# Newton–Sabatier inversion at fixed energy and its non-uniqueness

## Premises and notation

A nonrelativistic spinless particle of energy $E>0$ and wave number $k$ moves in a real, local, central potential $V$. The distance $x$ from the centre is replaced by $r=kx$, a prime means $d/dr$, and $U=V/E$. With $\lambda_l=l(l+1)$ and $l=0,1,2,\dots$, the radial equation is

$$r^2\left[\phi_l''+(1-U)\phi_l\right]=\lambda_l\phi_l .\tag{1}$$

The solution regular at the origin defines the phase shift $\delta_l$, modulo $\pi$, by its form at large $r$:

$$\phi_l\to\alpha_l\left[\sin(r-l\pi/2)+t_l\cos(r-l\pi/2)\right],\qquad t_l=\tan\delta_l,\quad \alpha_l\neq0 .\tag{2}$$

The data are the $t_l$ at the one energy $E$. They are taken to be finite, and zero for $l>l_{\max}$.

The free regular solutions are $u_l=rj_l(r)\to\sin(r-l\pi/2)$, with $j_l$ the spherical Bessel function. Define

$$L_{lm}(r)=\int_0^r u_l(\rho)u_m(\rho)\,\frac{d\rho}{\rho^2},\qquad \mu_l=\frac{\pi}{2(2l+1)} .$$

The Legendre polynomials $P_l$ supply the weights

$$w_l=(2l+1)P_l(0)^2\quad(l\text{ even}),\qquad w_l=(2l+1)\,l^2P_{l-1}(0)^2\quad(l\text{ odd}),\tag{3}$$

so that $w_0=1$, $w_1=3$, $w_2=5/4$. The vector $n$ has $n_l=w_l$ for even $l$ and $n_l=0$ for odd $l$. Two matrices are defined by

$$M_{lm}=\frac{1}{\lambda_m-\lambda_l},\qquad N_{lm}=\frac{w_lw_m}{\lambda_l-\lambda_m}\qquad(l-m\text{ odd}),$$

with zero entries for even $l-m$.

For a real bounded sequence $c_l$, let $c$ and $\mu$ denote the diagonal matrices of $c_l$ and $\mu_l$, and put $C=c\mu$ and $\hat L=\mu^{-1/2}L\mu^{-1/2}$. The sequence is called **admissible** if $1+C\hat L(r)$ has a bounded inverse on the space $\ell^2$ of square-summable sequences for every $r$ in $0\le r\le\infty$.

## Statement

**A. Construction.** For an admissible sequence, the linear system

$$\phi_l=u_l-\sum_m L_{lm}c_m\phi_m\tag{4}$$

yields the regular solutions of (1) for the potential

$$U=-\frac2r\frac{d}{dr}\frac{K}{r},\qquad K=\sum_l c_l\phi_lu_l .\tag{5}$$

Near the origin $U=-2c_0/r+O(1)$.

**B. Phase equations.** An admissible sequence reproduces the data if and only if

$$c_l=\frac{a_l}{\alpha_l},\qquad \alpha_l=d_l-\mu_la_l\ne0,\qquad d_l=1-\sum_mM_{lm}t_ma_m,\tag{6}$$

where $a$ is a bounded solution of

$$\sum_mM_{lm}a_m=s_l,\qquad s_l=t_ld_l .\tag{7}$$

**C. Non-uniqueness.** The bounded null vectors of $M$ are the multiples of $n$. Let $T$ be the diagonal matrix of the $t_l$, and suppose that the block $l,m\le l_{\max}$ of $1+NTMT$ has nonzero determinant. Then the bounded solutions of (7) form a family with one real parameter $\gamma$:

$$a=\gamma n+Ns .\tag{8}$$

If one value of $\gamma$ gives an admissible sequence, so does an interval around it.

**D. Tail.** The number $\sigma=\sum_{j\text{ even}}w_js_j$ is independent of $\gamma$, and each admissible member has

$$U=-\frac{2(\gamma-\sigma)}{\sqrt\pi}\,\frac{\cos(2r-\pi/4)}{r^{3/2}}+O\!\left(\frac{\ln r}{r^2}\right),\qquad r\to\infty .\tag{9}$$

Different values of $\gamma$ therefore give different potentials with the same phase shifts.

**E. Transparent potentials.** For every $\gamma<2/\pi$ with $\gamma\neq0$, the sequence

$$c_l=\frac{\gamma n_l}{1-\tfrac{\pi}{2}\gamma P_l(0)^2}\tag{10}$$

is admissible and gives a nonzero potential whose phase shifts all vanish at the energy $E$.

## Proof

### 1. The integrals and admissibility

The free equation $u_l''=(\lambda_l/r^2-1)u_l$ gives $(u_l'u_m-u_lu_m')'=(\lambda_l-\lambda_m)u_lu_m/r^2$. The differentiated expression vanishes at the origin, so

$$(\lambda_l-\lambda_m)L_{lm}=u_l'u_m-u_lu_m' .\tag{11}$$

The right side tends to $\sin[(l-m)\pi/2]$. This holds for Bessel functions of continuous order too, and the diagonal element follows by letting $m\to l$:

$$L_{lm}(\infty)=\frac{\sin[(l-m)\pi/2]}{(l-m)(l+m+1)},\qquad L_{ll}(\infty)=\mu_l .\tag{12}$$

By (12), the functions $e_l=u_l/(r\sqrt{\mu_l})$ of even $l$ are orthonormal on $(0,\infty)$, and so are those of odd $l$. The matrix $\hat L(r)$ is their Gram matrix on $(0,r)$. Hence $0\le\hat L\le1$ within one parity. Splitting a vector into its even and odd parts gives $0\le\hat L\le2$ on the whole of $\ell^2$.

The operator $C$ is compact because its entries $C_l=c_l\mu_l$ tend to zero. Since $\hat L(r)$ is symmetric and strongly continuous, $C\hat L(r)$ is continuous in norm on $0\le r\le\infty$. For an admissible sequence the inverse of $1+C\hat L$ is therefore continuous and bounded uniformly in $r$.

The nonzero eigenvalues of $C\hat L$ are those of the symmetric operator $\hat L^{1/2}C\hat L^{1/2}$. By the Fredholm alternative a sequence is admissible if none of them equals $-1$. The bounds on $\hat L$ thus give two sufficient conditions:

- (i) $C_l>-1/2$ for all $l$;
- (ii) $c_l=0$ for odd $l$, and $C_l>-1$ for even $l$.

### 2. The radial equation (A)

With $y=\mu^{1/2}c\phi$ and $h=\mu^{1/2}cu$, system (4) becomes

$$(1+C\hat L)\,y=h,\qquad \phi=u-\mu^{1/2}\hat Ly .\tag{13}$$

It has a unique solution with $y$ in $\ell^2$. On bounded intervals of $r$, the bound $|u_l|\le r^{l+1}/(2l+1)!!$ and the Schwarz inequality $|\phi_l-u_l|\le\sqrt{2L_{ll}}\,\|y\|$ make $u_l$ and $\phi_l$ fall faster than any power of $l$. The equations for $\phi'$ and $\phi''$ below contain the same operator and have right sides with the same decay, so the sums may be differentiated term by term.

Put $Q=\sum c_lu_l'\phi_l$ and $\tilde Q=\sum c_lu_l\phi_l'$, so that $K'=Q+\tilde Q$. Differentiate $(1+Lc)\phi=u$ twice, using $L_{lm}'=u_lu_m/r^2$:

$$(1+Lc)\phi'=u'-\frac{K}{r^2}u,\tag{14}$$

$$(1+Lc)\phi''=u''-\left(\frac{K}{r^2}u\right)'-\frac{\tilde Q}{r^2}u .$$

Add $(1+Lc)\phi=u$ to the last equation, multiply by $r^2$ and use the free equation. With $\lambda$ the diagonal matrix of the $\lambda_l$,

$$(1+Lc)\,r^2(\phi''+\phi)=\lambda u-Ku'-\left(K'-\frac{2K}{r}+\tilde Q\right)u .$$

Equation (11) moves $\lambda$ through $L$ and gives

$$(1+Lc)\,\lambda\phi=\lambda u-Ku'+Qu .$$

The difference of the right sides is $-2(K'-K/r)\,u$, which is $r^2Uu$ by (5). Replacing $u$ by $(1+Lc)\phi$ leaves

$$(1+Lc)\left\{r^2\left[\phi''+(1-U)\phi\right]-\lambda\phi\right\}=0 .$$

The homogeneous system has no nonzero solution, so (1) holds.

The matrix $c(1+Lc)^{-1}$ is symmetric. Applying it to (14) and taking the scalar product with $u$ gives $\tilde Q=Q-K^2/r^2$. Hence $K'=2Q-K^2/r^2$ and

$$r^2U=-4Q+\frac{2K}{r}+\frac{2K^2}{r^2}.\tag{15}$$

Near the origin $L_{lm}=O(r^{l+m+1})$, so $\phi_l=u_l[1+O(r)]$ is the regular solution. There $K=c_0r^2+O(r^3)$ and $Q=c_0r+O(r^2)$, and (15) gives $U=-2c_0/r+O(1)$.

### 3. Bounds and sums for the free solutions

The function $H=u_l'^2+(1-\lambda_l/r^2)u_l^2$ has $H'=2\lambda_lu_l^2/r^3\ge0$ and tends to 1, so $H\le1$. It follows that $u_l^2\le4/3$ for $r\ge2l+1$, and that $|u_l'|\le1$ for $r^2\ge\lambda_l$. The second bound extends to smaller $r$, where $u_l'$ is positive and increasing. Landau's bound for Bessel functions of positive order implies $|J_\nu(r)|\le r^{-1/3}$, which covers $r<2l+1$. Altogether, for all $r$,

$$|u_l'|\le1,\qquad |u_l|\le\text{const}\,(l+1)^{1/6}.\tag{16}$$

The addition theorem for spherical Bessel functions reads

$$\sum_l(2l+1)u_l(r)u_l(\rho)P_l(\cos\theta)=r\rho\,\frac{\sin D}{D},\qquad D^2=r^2+\rho^2-2r\rho\cos\theta .$$

At $\theta=0$ and $\rho=r$ it gives $\sum(2l+1)u_l^2=r^2$. Applying $\partial_r\partial_\rho$ before setting $\rho=r$ gives $\sum(2l+1)u_l'^2=1+r^2/3$. These imply

$$\sum_l\mu_l\left(u_l^2+u_l'^2\right)=O(\ln r).\tag{17}$$

Indeed, for $2l+1\le r$ the bracket is bounded and the sum is harmonic. For the remaining terms $1/(2l+1)<(2l+1)/r^2$, so they add up to $O(1)$.

Two more sums are needed:

$$\sum_lu_l^2=\frac r2\,\mathrm{Si}(2r),\qquad \sum_ln_lu_l^2=\frac r2\int_0^{2r}J_0(\rho)\,d\rho .\tag{18}$$

The first is the standard Bessel sum for the sine integral. For the second, set $\rho=r$ in the addition theorem and average uniformly over $0\le\theta\le2\pi$. The average of $P_l(\cos\theta)$ is $P_l(0)^2$ by the Legendre addition theorem. The right side is $r/2$ times the average of $\sin(2r\xi)/\xi$, with $\xi=\sin(\theta/2)$. The derivative of this average with respect to $2r$ is the average of $\cos(2r\xi)$, which is $J_0(2r)$.

### 4. The limit of large r (B)

The vector $p=\mu^{1/2}c(u-\phi)$ obeys

$$(1+C\hat L)\,p=q,\qquad q=\mu^{1/2}cLcu .$$

By (11) and (16), the series $\sum_mL_{lm}c_mu_m$ is dominated by a convergent series that is independent of $r$ and has the sum $O(l^{-2/3}\ln l)$. Thus $|q_l|$ has a bound $O(l^{-7/6}\ln l)$ that is square-summable and independent of $r$.

Let $r\to\infty$ through the values $r_0+2\pi j$ with integer $j$. By dominated convergence $q$ converges in norm, uniformly in $r_0$, and by step 1 so does $p$. The limit of $\phi$ is therefore a bounded sequence that solves (4) with $L(\infty)$ in place of $L$ and $\sin(r_0-l\pi/2)$ in place of $u_l$. It is the unique solution of that system with $p$ in $\ell^2$.

Suppose that this limit has the form (2), which is the imaginary part of $(-i)^l\alpha_l(1+it_l)e^{ir_0}$. Put $a_l=c_l\alpha_l$, a bounded sequence. Since $r_0$ is arbitrary, the coefficients of $e^{ir_0}$ must agree:

$$\alpha_l(1+it_l)=1-\sum_mi^{\,l-m}L_{lm}(\infty)\,a_m(1+it_m).$$

By (12), $i^{\,l-m}L_{lm}(\infty)$ equals $\mu_l$ for $m=l$ and $-iM_{lm}$ otherwise. Hence

$$(\alpha_l+\mu_la_l)(1+it_l)=1+i\sum_mM_{lm}a_m(1+it_m).$$

The real part is $\alpha_l+\mu_la_l=d_l$, which is (6). The imaginary part is (7).

Conversely, let $a$ be a bounded solution of (7) for which (6) is admissible. Then (2) solves the limiting system. For large $l$ one has $t_l=0$ and $\alpha_l=1+O(1/l)$, so the corresponding $p$ lies in $\ell^2$. By uniqueness (2) is the limit of $\phi_l$, and the potential has the prescribed phases.

### 5. Null vector and right inverse of M

Put $z_l=l+\tfrac12$, so that $\lambda_m-\lambda_l=z_m^2-z_l^2$. Consider the even meromorphic function

$$F(z)=\frac{\Gamma(\frac14-\frac z2)\,\Gamma(\frac14+\frac z2)}{2\,\Gamma(\frac34-\frac z2)\,\Gamma(\frac34+\frac z2)}=\frac12\left[\frac{\Gamma(\frac14+\frac z2)}{\Gamma(\frac34+\frac z2)}\right]^2\tan\left(\frac\pi4+\frac{\pi z}{2}\right),$$

where the second form follows from the reflection formula. It has simple poles at $\pm z_l$ for even $l$ and simple zeros at $\pm z_l$ for odd $l$. For $G=-1/F$ the two parities are exchanged.

Let $g_l=\Gamma(\frac{l+1}2)/\Gamma(\frac l2+1)$. Then $g_l^2=\pi P_l(0)^2$ for even $l$, and $g_lg_{l-1}=2/l$. Expanding the tangent shows that near their poles $F$ and $G$ both behave as $w_l/(z_l^2-z^2)$, with $w_l=(2l+1)g_l^2/\pi$ for even $l$ and $w_l=4(2l+1)/(\pi g_l^2)$ for odd $l$. These are the weights (3). Stirling's formula gives

$$w_l=\frac4\pi\left[1+O(l^{-2})\right]\ \ (l\text{ even}),\qquad w_l=\frac4\pi\lambda_l\left[1+O(l^{-2})\right]\ \ (l\text{ odd}).\tag{19}$$

It also shows that on circles $|z|=R$ of large integer radius, $R|F|$ lies between two positive constants. The Mittag-Leffler expansion therefore has no entire part:

$$F(z)=\sum_{m\text{ even}}\frac{w_m}{z_m^2-z^2}.$$

At $z=z_l$ with odd $l$, the left side vanishes and the right side is $(Mn)_l$. For even $l$, $(Mn)_l$ has no nonzero term. Thus $Mn=0$.

The divided differences of $F$ and $G$ also tend to zero on the circles. For $X=F$ with even $m$, and for $X=G$ with odd $m$, this gives

$$\frac{X(z)-X(z_j)}{z^2-z_j^2}=\sum_m\frac{w_m}{(z_m^2-z^2)(z_m^2-z_j^2)} .$$

Take $z_j$ and $z=z_l$ among the zeros of $X$. The right side is then $(MN)_{lj}/w_j$. The left side vanishes for $l\ne j$. For $l=j$ it equals $1/w_j$, because $-1/X$ behaves as $w_j/(z_j^2-z^2)$ there. For $l$ and $j$ of opposite parity, $(MN)_{lj}$ has no nonzero term. Hence $MN=1$, and by (19) each column of $N$ is bounded.

Now let $a$ be any bounded null vector, and form $S(z)=\sum a_m/(z_m^2-z^2)$ over even $m$. This function vanishes at the zeros of $F$, so $S/F$ is entire. On the circles $S=O(R^{-1}\ln R)$, so $S/F=O(\ln R)$, and Cauchy's estimates make $S/F$ a constant $\gamma$. Comparing residues gives $a_m=\gamma w_m$ for even $m$. For the corresponding sum over odd $m$, $S/G$ is entire and $O(R^{-2}\ln R)$, hence zero. Thus $a=\gamma n$.

### 6. The family (C)

The vector $s$ vanishes beyond $l_{\max}$, so $Ns$ is bounded and $M(Ns)=s$. A bounded $a$ therefore solves (7) precisely when $a-Ns$ is a multiple of $n$, which is (8). Inserting $s=t-TMTa$ gives

$$(1+NTMT)\,a=\gamma n+Nt .\tag{20}$$

Because of the factors $T$, the rows $l\le l_{\max}$ form a closed finite system. Its determinant is nonzero by premise, so it has one solution for each $\gamma$, and (8) then supplies all higher $a_l$. Where no $\alpha_l$ vanishes, $C$ depends on $\gamma$ continuously in norm. A uniformly bounded inverse persists under a small change of $C$, so the admissible values of $\gamma$ form an open set.

### 7. The tail (D)

Both $M$ and $N$ reverse parity, so (20) splits into an even and an odd system. The odd system does not contain $\gamma$. For even $j$, $s_j$ is built from the odd $a_m$, so $\sigma$ is independent of $\gamma$.

By (8) and (19), $a_l=4\gamma/\pi+O(l^{-2})$ for even $l$ and $a_l=4\sigma/\pi+O(l^{-2})$ for odd $l$. With $\alpha_l=1+O(1/l)$ this gives

$$c_l=\frac{4\sigma}{\pi}+(\gamma-\sigma)\,n_l+O(1/l).\tag{21}$$

Let $f=\sum c_lu_l^2$, which is $O(r)$ by (18). From (13),

$$K=f-h\cdot\hat Ly,\qquad Q=\tfrac12f'-h'\cdot\hat Ly .$$

By (17) and the uniform bound on the inverse, the norms of $h$, $h'$ and $y$ are $O(\sqrt{\ln r})$. Both scalar products are therefore $O(\ln r)$, and $K/r$ is bounded. Equation (15) becomes $r^2U=-2f'+O(\ln r)$.

Insert (21) into $f'$. By (18), the constant term contributes a bounded function, and the term in $n_l$ contributes $(\gamma-\sigma)\,rJ_0(2r)$ plus a bounded function. By (17), the remainder contributes $O(\ln r)$. Thus

$$U=-2(\gamma-\sigma)\frac{J_0(2r)}{r}+O\!\left(\frac{\ln r}{r^2}\right).$$

The asymptotic form $J_0(2r)=(\pi r)^{-1/2}\cos(2r-\pi/4)+O(r^{-3/2})$ gives (9). If $\gamma=\sigma$ is admissible, it is the one member of the family without the $r^{-3/2}$ term.

### 8. Transparent potentials (E)

If all $t_l$ vanish, then $d_l=1$, $s=0$, $\sigma=0$ and $a=\gamma n$. Since $\mu_ln_l=\frac\pi2P_l(0)^2$, equation (6) gives (10), and

$$1+C_l=\frac{1}{1-\frac\pi2\gamma P_l(0)^2}.$$

This is positive for $\gamma<2/\pi$, because $P_l(0)^2\le1$. The odd $c_l$ vanish, so condition (ii) holds. By B every phase shift is zero, and by (9) the potential is nonzero for $\gamma\ne0$. To first order in $\gamma$ one has $K=\gamma\sum n_lu_l^2$, and (5) and (18) give $U=-2\gamma J_0(2r)/r$ at every $r$.

## Illustration: model electron–hydrogen phases

The assumed model is an electron in the electrostatic field of a fixed proton and a rigid 1s charge cloud, without exchange:

$$V_{\rm st}(x)=-\frac{e^2}{4\pi\varepsilon_0}\left(\frac1x+\frac1{a_B}\right)e^{-2x/a_B},$$

where $a_B$ is the Bohr radius. Take $ka_B$ = 0.8, which corresponds to $E$ = 8.71 eV. The model data are defined by the first Born integrals $t_l=-\int_0^\infty(V_{\rm st}/E)\,u_l^2\,dr$ up to an assumed $l_{\max}=2$, with $t_l=0$ beyond. They give $\delta_0$ = 0.505 rad, $\delta_1$ = 0.0652 rad and $\delta_2$ = 0.00838 rad.

For three phases, (6) and (8) read

$$d_0=1-\tfrac12t_1a_1,\qquad d_1=1+\tfrac12t_0a_0-\tfrac14t_2a_2,\qquad d_2=1+\tfrac14t_1a_1,$$

$$a_0=\gamma-\tfrac32s_1,\qquad a_1=\tfrac32s_0-\tfrac{15}{16}s_2,\qquad a_2=\tfrac54\gamma+\tfrac{15}{16}s_1 .$$

With $s_l=t_ld_l$ and $\Delta=1+t_1\left(\tfrac34t_0+\tfrac{15}{64}t_2\right)$, the solution is

$$a_1=\frac{\tfrac32t_0-\tfrac{15}{16}t_2}{\Delta},\qquad s_1=\frac{t_1\left[1+\gamma\left(\tfrac12t_0-\tfrac5{16}t_2\right)\right]}{\Delta}.$$

The determinant of the finite system is $\Delta^2$ = 1.06, and $\sigma=s_0+\tfrac54s_2$ = 0.549.

By A, each member behaves at the origin as $V\to-Ze^2/(4\pi\varepsilon_0x)$ with $Z=c_0ka_B$. By D, its tail is $V/E\sim B\,r^{-3/2}\cos(2r-\pi/4)$ with $B=-2(\gamma-\sigma)/\sqrt\pi$. Three members are listed below.

| Choice | $\gamma$ | $c_0$ | $c_1$ | $c_2$ | $Z$ | $B$ |
|---|---|---|---|---|---|---|
| $\gamma=0$ | 0 | -0.085 | 1.442 | 0.060 | -0.068 | 0.620 |
| $Z=1$ | 0.520 | 1.250 | 1.154 | 0.911 | 1 | 0.033 |
| $\gamma=\sigma$ | 0.549 | 1.551 | 1.141 | 0.973 | 1.241 | 0 |

Admissibility follows from condition (i). By (3), a step $l\to l+2$ multiplies $w_l$ by $1+1/[(2l+1)(l+2)^2]$ for even $l$, and multiplies $w_l/\lambda_l$ by $1-3/[(2l+1)(l+1)(l+3)]$ for odd $l$. Hence $w_l<4/\pi$ for even $l$ and $w_l\le\frac32\lambda_l$ for odd $l$. In all three members $\gamma\ge0$ and $s_0,s_1,s_2>0$, so for $l\ge3$ equations (8) and (6) give

$$0<a_l\le\bar a=\max\left\{\tfrac4\pi\left(\gamma+\tfrac16s_1\right),\ \tfrac32\left(s_0+\tfrac52s_2\right)\right\},\qquad \alpha_l\ge1-\frac{\pi\bar a}{14}-\frac16\sum_{m=0}^2|t_ma_m| .$$

The smallest of the three lower bounds on $\alpha_l$ is 0.761, so $c_l>0$ for $l\ge3$. The tabulated $c_1$ and $c_2$ are positive, and the smallest $C_0=\pi c_0/2$ is −0.133, which exceeds $-1/2$.

The three potentials therefore have the same phase shifts in every partial wave at this energy. The first is repulsive at the origin. The second has the Coulomb singularity of the proton and keeps an $r^{-3/2}$ tail. The third has no such tail, and its central charge exceeds that of the proton.

The central charge $Z$ and the tail amplitude $B$ are plotted against $\gamma$, with the model phase shifts at $ka_B$ = 0.8 held fixed. As $\gamma$ grows, $B$ falls linearly, while $Z$ starts slightly negative and rises ever more steeply. The charge reaches the proton value at $\gamma$ = 0.520, a little before the $r^{-3/2}$ tail vanishes at $\gamma=\sigma$ = 0.549.

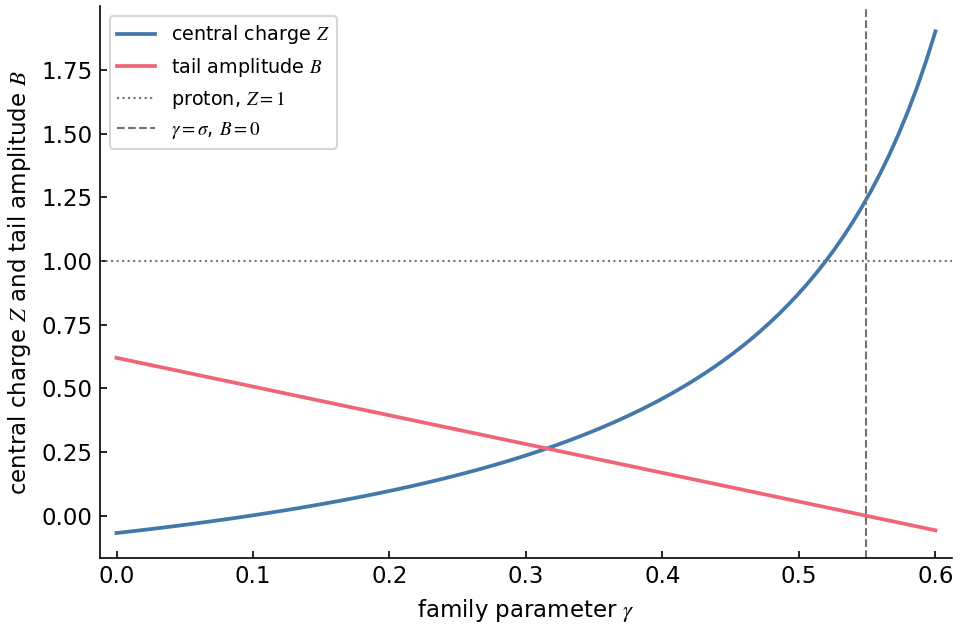

